# Iron capture by a growing oxide precipitate: a two-site model

**Claim.** For oxide precipitates that start together at zero radius and grow as $r^2=at$, the excess metal in the matrix falls as

$$
u(t)=\exp\!\left[-\frac{8\pi}{3}D_M n\sqrt a\,t^{3/2}\right],\qquad a=\frac{2D_O\,(C_O-C_O^{eq})}{C_p}.
$$

I reduce the problem to two sites, solve it in closed form, and then put back many precipitates.

## Conventions and premises

Here $u=(C_M-C_M^{eq})/(C_M(0)-C_M^{eq})$ is the remaining fraction of the excess iron. $D_M$ and $D_O$ are the diffusivities of iron and oxygen, and $n$ is the number of precipitates per volume. $C_p$ is the oxygen that diffusion must supply per unit volume of new precipitate.

I take an isothermal hold with constant $D_M$, $D_O$ and $n$. The precipitate surface keeps iron at $C_M^{eq}$ and oxygen at $C_O^{eq}$, both independent of radius. The captured iron neither saturates the sink nor changes its size. Both diffusion fields are quasi-steady near the precipitate, and the oxygen far from it stays at $C_O$.

## The sink radius

Write $\Delta_O=C_O-C_O^{eq}$. The quasi-steady oxygen current into a sphere is $4\pi D_O r\Delta_O$, so the oxygen balance reads

$$
4\pi r^2C_p\frac{dr}{dt}=4\pi D_O r\,\Delta_O
\quad\Rightarrow\quad
\frac{d(r^2)}{dt}=\frac{2D_O\Delta_O}{C_p}=a .
$$

With $r(0)=0$ this gives $r=\sqrt{at}$.

## The link between the two sites

I give each precipitate a spherical cell of volume $1/n$ and radius $R=(3/4\pi n)^{1/3}$. Site 1 is the matrix of the cell, and site 2 is the precipitate.

For a steady iron current through the shell from $R$ to $r$, the diffusion resistance is

$$
\int_r^R\frac{dx}{4\pi D_Mx^2}=\frac{1}{4\pi D_M}\left(\frac1r-\frac1R\right).
$$

In the limit $r/R\to0$ the conductance becomes $4\pi D_Mr$. In the same limit the mean excess in the cell equals the excess at its outer edge, so one number $u$ describes site 1. Dividing the conductance by the cell volume gives the transfer rate

$$
k(t)=4\pi D_M n\,r(t)=4\pi D_M n\sqrt{at}.
$$

## Closed solution

Let $w$ be the captured fraction of the initial excess. The two-site equation is

$$
\frac{d}{dt}\begin{pmatrix}u\\w\end{pmatrix}=k(t)\,K\begin{pmatrix}u\\w\end{pmatrix},
\qquad K=\begin{pmatrix}-1&0\\1&0\end{pmatrix}.
$$

The generators at different times are multiples of one matrix, so they commute. The propagator is therefore $e^{\Lambda K}$, with

$$
\Lambda(t)=\int_0^t k(t')\,dt'=4\pi D_Mn\sqrt a\cdot\frac23t^{3/2}
=\frac{8\pi}{3}D_Mn\sqrt a\,t^{3/2}.
$$

Since $K^2=-K$, the exponential series sums to

$$
e^{\Lambda K}=I+(1-e^{-\Lambda})K .
$$

Starting from $u=1$, $w=0$, I get

$$
u=e^{-\Lambda},\qquad w=1-e^{-\Lambda}.
$$

The sum $u+w$ stays at 1, so no iron is lost from the count.

## Numbers for a low-oxygen model crystal

I model iron in low-oxygen silicon with these assumed parameters:

- iron diffusivity $D_M$ = 10⁻⁶ $\mathrm{cm^2/s}$;
- oxygen diffusivity $D_O$ = 2 × 10⁻¹² $\mathrm{cm^2/s}$;
- oxygen supersaturation $\Delta_O$ = 2 × 10¹⁷ $\mathrm{cm^{-3}}$;
- oxygen demand of the precipitate $C_p$ = 5 × 10²² $\mathrm{cm^{-3}}$;
- precipitate density $n$ = 10⁸ $\mathrm{cm^{-3}}$.

They give $a$ = 1.60 × 10⁻¹⁷ $\mathrm{cm^2/s}$. After a hold of $t_f$ = 7200 s the radius is $r_f$ = 3.39 nm and the exponent is $\Lambda_f$ = 2.05.

To isolate the effect of growth, I compare with a sink whose radius is fixed at $r_f$ from the start. Its exponent is $4\pi D_Mnr_ft$, which at $t_f$ equals $\tfrac32\Lambda_f$.

| Time (s) | Growing radius (nm) | $u$, growing | $w$, growing | $u$, fixed at $r_f$ |
|---:|---:|---:|---:|---:|
| 1800 | 1.70 | 0.774 | 0.226 | 0.464 |
| 3600 | 2.40 | 0.485 | 0.515 | 0.215 |
| 7200 | 3.39 | 0.129 | 0.871 | 0.0464 |

The factor $2/3$ is the time average of $\sqrt{t/t_f}$ over the hold. Using the final radius throughout therefore overstates the capture.

The plot below shows $u$ during the hold for the growing sink and for the sink fixed at $r_f$ = 3.39 nm, with $D_M$, $D_O$, $\Delta_O$, $C_p$ and $n$ held at the values listed above. The growing sink leaves $u$ flat at first, while the fixed sink lowers it at once. The curve for the growing sink stays above the other up to the end of the hold, where the remaining fractions are 0.129 and 0.0464.

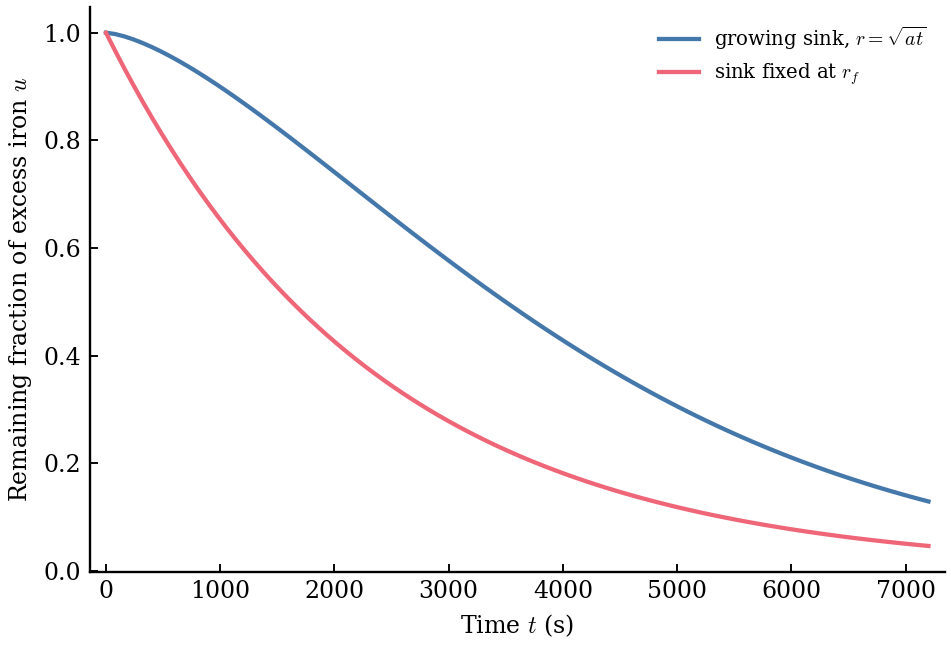

## Do the premises hold for these numbers?

**Dilute cells.** The cell radius is 13.4 µm, and $r_f/R$ = 2.54 × 10⁻⁴. The link requires $r/R\ll1$, and this ratio is below one thousandth.

**Quasi-steady iron.** The diffusion time across the cell is $R^2/D_M$ = 1.79 s, less than one thousandth of the hold.

**Quasi-steady oxygen.** The precipitate must be small compared with the oxygen diffusion length. The growth law turns this into a condition on concentrations:

$$
\frac{r^2}{D_Ot}=\frac{2\Delta_O}{C_p}\ll1 .
$$

Here the ratio is 8.00 × 10⁻⁶.

**Nearly undepleted oxygen.** The oxygen stored in the precipitates, divided by the initial excess oxygen, is

$$
\delta=\frac{n(4\pi/3)r^3C_p}{\Delta_O}
=\frac{8\pi}{3}D_On\sqrt a\,t^{3/2}
=\frac{D_O}{D_M}\Lambda .
$$

At the end of the hold $\delta$ = 4.09 × 10⁻⁶. The relation also tells me when iron can be captured without spending the oxygen: for $\Lambda$ of order one, I need $D_O\ll D_M$.

## Comparison with the general statement

Now put $N$ equal precipitates in a well-mixed matrix of volume $V$, with $n=N/V$. Each one removes the fraction $4\pi D_Mr/V$ of the excess per unit time. The rates add:

$$
\frac{du}{dt}=-\frac{N}{V}\,4\pi D_Mr(t)\,u=-4\pi D_Mn\sqrt{at}\,u .
$$

This is the equation of site 1. The two-site model thus reproduces the general exponent exactly, including its factor $8\pi/3$. The equation contains $N$ and $V$ only through $n$, so more precipitates at the same $n$ leave $u$ unchanged.

## What I read from the result

Defining

$$
\tau=\left(\frac{3}{8\pi D_Mn\sqrt a}\right)^{2/3}
$$

gives $u=\exp[-(t/\tau)^{3/2}]$. For the model crystal $\tau$ = 4470 s, and the excess reaches one tenth at $\tau(\ln 10)^{2/3}$ = 7790 s.

The initial slope of $u$ is zero because the sink starts with zero radius. At fixed $D_M$, $D_O$, $C_p$ and $n$, $\tau\propto\Delta_O^{-1/3}$: cutting the oxygen supersaturation to one eighth doubles the capture time. At fixed $a$ and $D_M$, $\tau\propto n^{-2/3}$, so eight times as many precipitates shorten it to one quarter.